\section*{Does the retreating oxide face matter? One assumption in the oxide-loss law}

A continuous SiO$_2$ layer lies between two identical, semi-infinite silicon wafers. Its thickness loss after a time $t$ at constant temperature is
\begin{equation}
W_0=\frac{4(C_s-C_b)}{N_O}\sqrt{\frac{Dt}{\pi}} .
\label{eq:law}
\end{equation}
Here $C_s$ is the solubility of oxygen in silicon, $C_b$ the initial uniform oxygen concentration in the wafers, $D$ the diffusivity of oxygen in silicon, and $N_O$ the number of oxygen atoms per volume of SiO$_2$. A positive $W_0$ is a loss. A negative one, for $C_b>C_s$, is growth.

This guide examines one assumption behind the law: that the boundary between oxide and silicon stands still while oxygen diffuses. Cover the text below each question and commit to an answer before you read on.

\subsection*{Where the assumption enters}

By symmetry it is enough to treat one wafer and double the result. Let $x$ be measured in the crystal lattice of that wafer, with $x=0$ at the initial oxide face and $x>0$ inside the silicon. Let $h(t)$ be the oxide thickness lost on this side, so that $W=2h$. The silicon at the oxide face is held at $C_s$.

If the face stays at $x=0$, the diffusion equation gives
\begin{equation}
C=C_b+(C_s-C_b)\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),
\qquad
J=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}=(C_s-C_b)\sqrt{\frac{D}{\pi t}} .
\label{eq:fixed}
\end{equation}
Setting $N_O\,dh/dt=J$ and integrating from zero gives $h=2(C_s-C_b)\sqrt{Dt/\pi}/N_O$. Two faces give equation (\ref{eq:law}).

\textbf{Predict.} When oxide dissolves, its oxygen goes into the wafer. Where does its silicon go, and which two steps above does that disturb?

\textbf{Answer.} Assume that the silicon joins the adjoining crystal, shared equally between the wafers. With $N_{Si}$ atoms per volume of crystal, and one silicon atom for every two oxygen atoms in the oxide, a lost thickness $h$ leaves new crystal of thickness
\begin{equation}
\beta h,\qquad \beta=\frac{N_O}{2N_{Si}} .
\label{eq:beta}
\end{equation}
The oxide face therefore sits at $x=-\beta h$. This changes the place where the condition $C=C_s$ applies. It also changes the oxygen balance, because the new crystal itself contains oxygen.

\subsection*{Letting the face move}

While a thickness $dh$ dissolves, it releases $N_O\,dh$ oxygen atoms per area. The new crystal keeps $C_s\beta\,dh$ of them, and the rest diffuse inward:
\begin{equation}
(N_O-\beta C_s)\frac{dh}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=-\beta h} .
\label{eq:balance}
\end{equation}
Dissolved oxygen is assumed to leave $N_{Si}$ unchanged.

\textbf{Predict.} Will the loss still grow as $\sqrt{t}$?

\textbf{Answer.} Yes. Try a face position proportional to $\sqrt{t}$, written $\beta h=2\lambda\sqrt{Dt}$ with constant $\lambda$. The profile
\begin{equation}
C=C_b+(C_s-C_b)\,\frac{\mathrm{erfc}\!\left(x/2\sqrt{Dt}\right)}{1+\mathrm{erf}\,\lambda}
\label{eq:profile}
\end{equation}
solves the diffusion equation, tends to $C_b$ deep in the wafer, and equals $C_s$ at the moving face, since $\mathrm{erfc}(-\lambda)=1+\mathrm{erf}\,\lambda$. Put it into equation (\ref{eq:balance}). Both sides vary as $t^{-1/2}$, so time cancels. With $N_O/\beta=2N_{Si}$ what remains is
\begin{equation}
\left(1-\frac{C_s}{2N_{Si}}\right)\lambda
=\lambda_0\,\frac{e^{-\lambda^2}}{1+\mathrm{erf}\,\lambda},
\qquad
\lambda_0=\frac{C_s-C_b}{2\sqrt{\pi}\,N_{Si}} .
\label{eq:lambda}
\end{equation}
The motion of the face changes the coefficient of the law and leaves its time dependence intact. Taking $\lambda=\lambda_0$ returns $W=4\lambda_0\sqrt{Dt}/\beta=W_0$, the original law.

\subsection*{The first correction}

\textbf{Predict.} For a dissolving oxide, two effects compete. The new crystal takes up oxygen, which speeds the loss. The face also retreats from the oxygen it has already delivered, which makes the gradient less steep and slows the loss. Which effect wins?

\textbf{Answer.} Treat $C_s/(2N_{Si})$ and $\lambda_0$ as small quantities of the same order. To first order $\mathrm{erf}\,\lambda=2\lambda_0/\sqrt{\pi}$, while $e^{-\lambda^2}$ differs from 1 at second order. Equation (\ref{eq:lambda}) becomes
\begin{equation}
\frac{\lambda}{\lambda_0}=1+\frac{C_s}{2N_{Si}}-\frac{2\lambda_0}{\sqrt{\pi}} .
\label{eq:twoeffects}
\end{equation}
The second term on the right is the uptake by new crystal, and the third is the weaker gradient. Insert $\lambda_0$ and collect the concentrations:
\begin{equation}
W=W_0(1+\varepsilon),\qquad
\varepsilon=\frac{1}{2N_{Si}}\left[\left(1-\frac{2}{\pi}\right)C_s+\frac{2}{\pi}\,C_b\right] .
\label{eq:eps}
\end{equation}
The bracket is a weighted mean of the two concentrations, and both weights are positive. Uptake wins.

\textbf{Predict.} Now let $C_b>C_s$, so that the oxide grows. Does the correction reduce the growth?

\textbf{Answer.} No. The derivation holds with negative $h$ and $\lambda$: the face now advances into the wafer and consumes crystal. Since $\varepsilon$ stays positive while $W_0$ is negative, the growth is enhanced as well. The condition that separates loss from growth remains $C_b=C_s$, where $W_0$ vanishes.

The competition between uptake and gradient in equation (\ref{eq:twoeffects}) is plotted here against $C_b/C_s$, with $C_s$ and $N_{Si}$ held fixed and every term divided by $C_s/(2N_{Si})$. On the loss side, $C_b<C_s$, the gradient term is negative but always smaller in size than the uptake term. On the growth side it is positive and adds to the uptake, so their sum $\varepsilon$ stays above zero throughout.

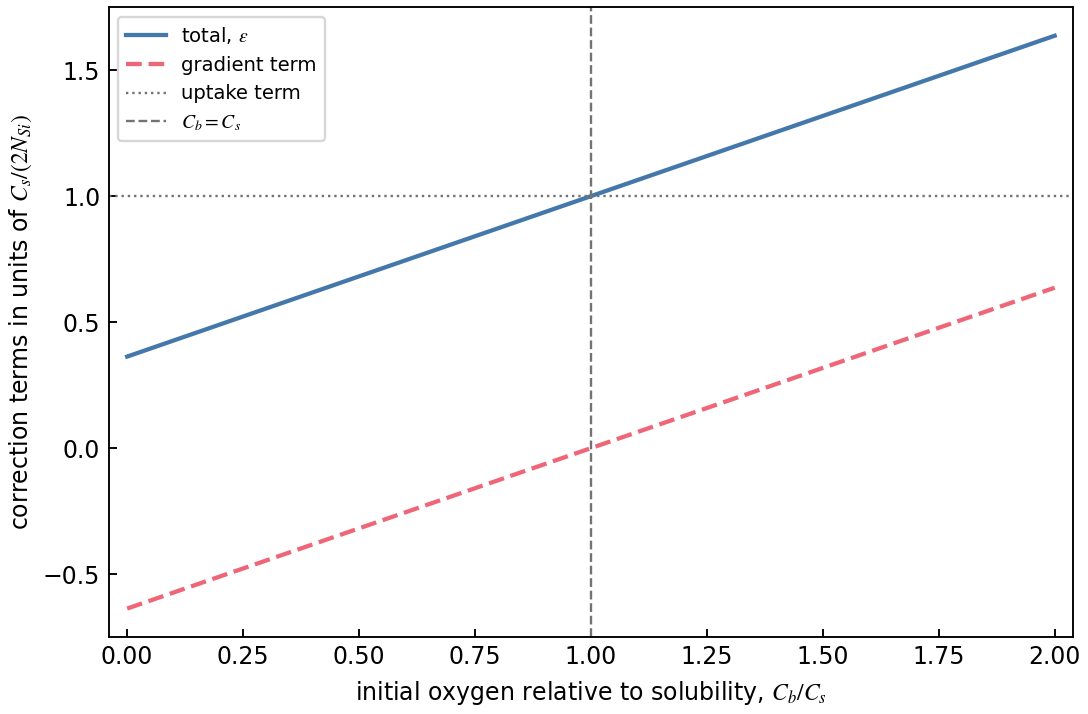

\subsection*{How large is it for a 3 nm bond oxide?}

Consider a hydrophilic bond with 3 nm of oxide, annealed at 1200 $^\circ$C. The material parameters of this model are assumed:

\begin{itemize}
\item solubility $C_s$: 6 × 10¹⁷ cm$^{-3}$
\item initial oxygen $C_b$: 10¹⁷ cm$^{-3}$
\item diffusivity $D$: 3 × 10⁻¹⁰ cm$^2$/s
\item oxygen atoms in the oxide, $N_O$: 4.4 × 10²² cm$^{-3}$
\item atoms in the silicon crystal, $N_{Si}$: 5 × 10²² cm$^{-3}$
\end{itemize}

\textbf{Predict.} Which of these five numbers does the relative correction need?

\textbf{Answer.} It needs three: $C_s$, $C_b$ and $N_{Si}$. Diffusivity and time have cancelled, and so has the oxygen density of the oxide. Equation (\ref{eq:eps}) gives
\begin{center}
$\varepsilon=$ 2.82 parts per million.
\end{center}
Its two parts in equation (\ref{eq:twoeffects}) are an uptake term of $+$6 and a gradient term of $-$3.18 parts per million. Solving equation (\ref{eq:lambda}) numerically, without the expansion, gives a shift of 2.82 parts per million.

To turn this into a time, set $W_0$ equal to the full oxide thickness $w$ in equation (\ref{eq:law}):
\begin{equation}
t_0=\frac{\pi}{D}\left[\frac{N_O\,w}{4(C_s-C_b)}\right]^2 .
\label{eq:time}
\end{equation}
The fixed-face law predicts that the model oxide is gone after 127 hours. At that moment, the correction to the lost thickness is 0.00845 pm.

\textbf{Predict.} Does the moving face bring the end of the oxide forward or push it back, and by what fraction of $t_0$?

\textbf{Answer.} It brings the end forward. The time for a given loss varies as the inverse square of the coefficient, so it becomes $t_0/(1+\varepsilon)^2$. To first order it is shorter by $2\varepsilon t_0$, which here is 2.57 s.

In this model, then, fixing the oxide face costs a few seconds in an anneal of more than a hundred hours. The reason can be read from equation (\ref{eq:eps}): the correction compares dissolved oxygen with twice the atomic density of the silicon crystal.